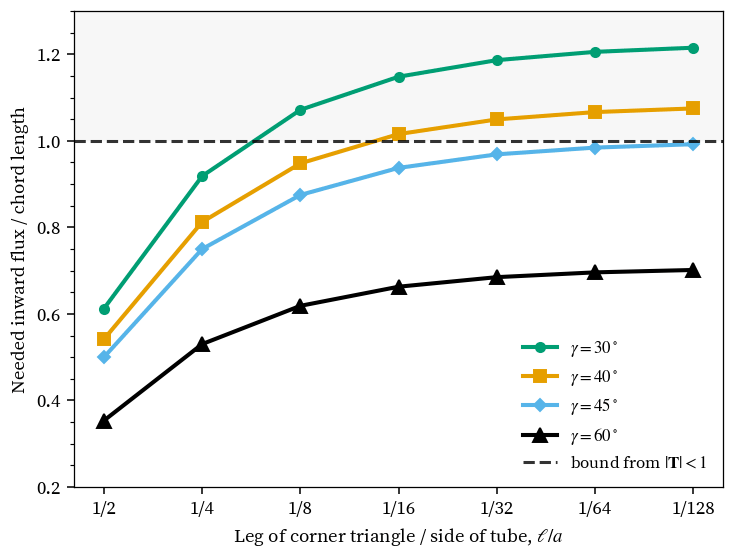

A wetting liquid in a square tube of side $a$, without gravity, can cover the whole cross-section only if its contact angle $\gamma$ is large enough. The proof needs only a flux balance.

**Setup.** Let $u(x,y)$ be the height of the liquid surface and $\mathbf T=\nabla u/\sqrt{1+|\nabla u|^2}$. However steep the surface, $|\mathbf T|<1$. Equilibrium requires $\nabla\cdot\mathbf T=2H$, a constant set by the pressure difference, and an outward flux density $\cos\gamma$ at the walls.

**Balance.** Integrating over the full square gives $2Ha^2=4a\cos\gamma$, so $2H=4\cos\gamma/a$. Now cut off a corner triangle with legs $\ell$ along the walls. Its area is $\ell^2/2$ and its chord has length $\sqrt2\,\ell$. If $N$ is the mean inward flux per unit length of chord, then

$$2\ell\cos\gamma-\sqrt2\,\ell N=\frac{4\cos\gamma}{a}\,\frac{\ell^2}{2}
\quad\Rightarrow\quad
N=\sqrt2\cos\gamma\left(1-\frac{\ell}{a}\right).$$

A surface must satisfy $N<1$ for every triangle, however small. As $\ell\to0$ this forces $\sqrt2\cos\gamma\le1$, that is, $\gamma\ge45^\circ$. A singular apex offers no escape: cut it out, and the flux through the cut vanishes with the cut's length.

**Sufficiency.** For $\gamma\ge45^\circ$ the lower part of a sphere of radius $a/(2\cos\gamma)$ meets all four walls at the right angle and reaches the corners, so a surface exists.

**Test.** The curves show $N$ as the triangle shrinks from left to right. The formula says that each halving of $\ell$ halves the distance still to climb. On the teal curve the first two steps are about 0.31 and 0.15, as they should be.

It also says that the leftmost marker, at $\ell=a/2$, stands at exactly half the curve's final height. The fate of the surface can therefore be read at the left edge, where every curve is still well inside the bound: a surface exists only if the first marker is no higher than 0.5. Sort the four curves by this rule, then follow them to the right and compare the verdicts with the dashed line.

The first marker even fixes where the conflict begins. Teal starts near 0.61, so its limit is about 1.22, and $N=1$ is reached at

$$\frac{\ell}{a}=1-\frac1{1.22}\approx0.18.$$

Check between which two ticks the teal curve crosses. Orange crosses at a smaller triangle, since its limit exceeds 1 by less.

Light blue is the marginal case. There $N=1-\ell/a$, so its gap to the dashed line is $\ell/a$ itself: it closes on the bound without ever reaching it, and the surface survives, vertical at the corner. For any smaller angle, some triangle has walls that demand more than its chord can supply. No surface spanning the section can then be in equilibrium.